A density-fitting code makes two separate choices: the metric that fixes the coefficients, and the expression that turns the fitted density into an energy. They matter most when the coefficients come from an overlap metric or carry a charge constraint, because they then miss the Coulomb optimum.

The case below is an analytic model, made deliberately harsh. Two opposite-spin electrons share one fixed Gaussian orbital, and their pair density $\rho$ is fitted by a single, much more diffuse Gaussian. Lengths are square roots of Coulomb self-repulsions, so squared lengths are energies.

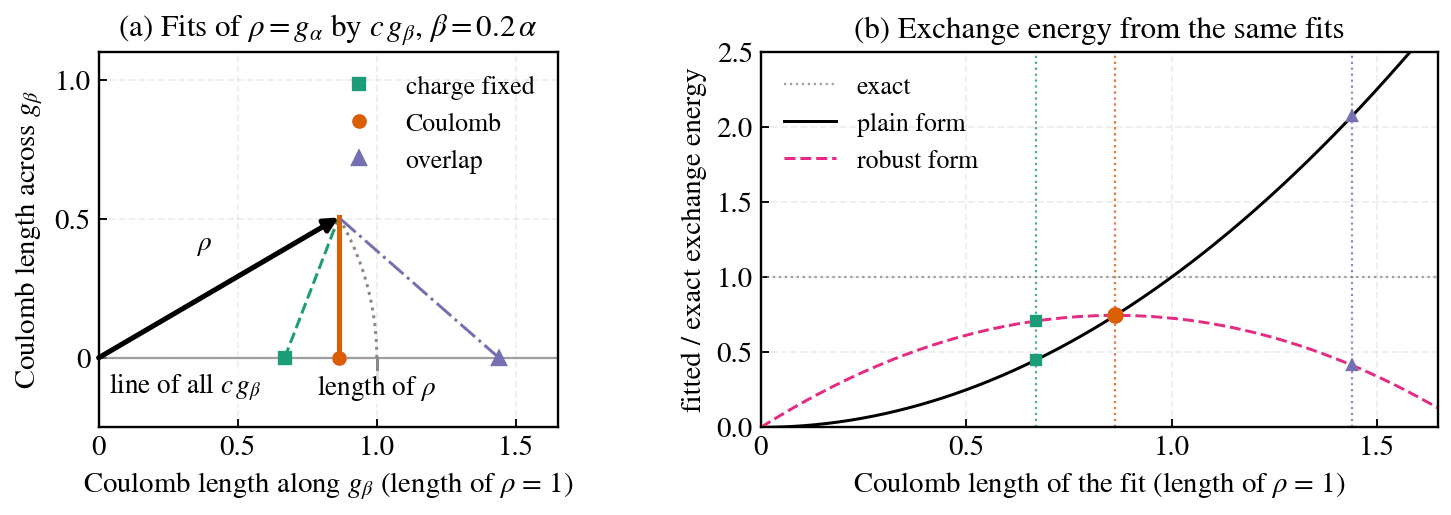

The metric decides where the fit lands on the horizontal line in (a). The energy expression decides which curve in (b) is read at that position. The plain form, $(\tilde\rho|\tilde\rho)$, squares the distance from the origin to the marker. The robust form, $2(\rho|\tilde\rho)-(\tilde\rho|\tilde\rho)$, is one minus the squared distance from the marker to the arrow tip. Square the orange stick, subtract from one, and you have the height at which the two curves meet.

Now fix the charge. The marker moves about 0.2 to the left of the orange foot at 0.86. The robust energy loses only $0.2^2=0.04$ of the exact exchange, whereas the plain energy loses $2(0.86)(0.2)-0.2^2\approx0.30$. The linear term is the price of combining a non-Coulomb fit with the plain form.

The plain curve does reach the exact energy, where the dotted arc in (a) comes down to the line. The residual there is longer than the orange stick, so the agreement is a cancellation: stretching the fit has compensated for a missing component.

Robustness guarantees a sign and a second-order penalty, but not the smaller error in every comparison. In (b), the robust overlap result lies further from exact than the plain charge-fixed one. No coefficient lifts the robust curve above the orange point; only a better auxiliary basis, which shortens the stick, can do that.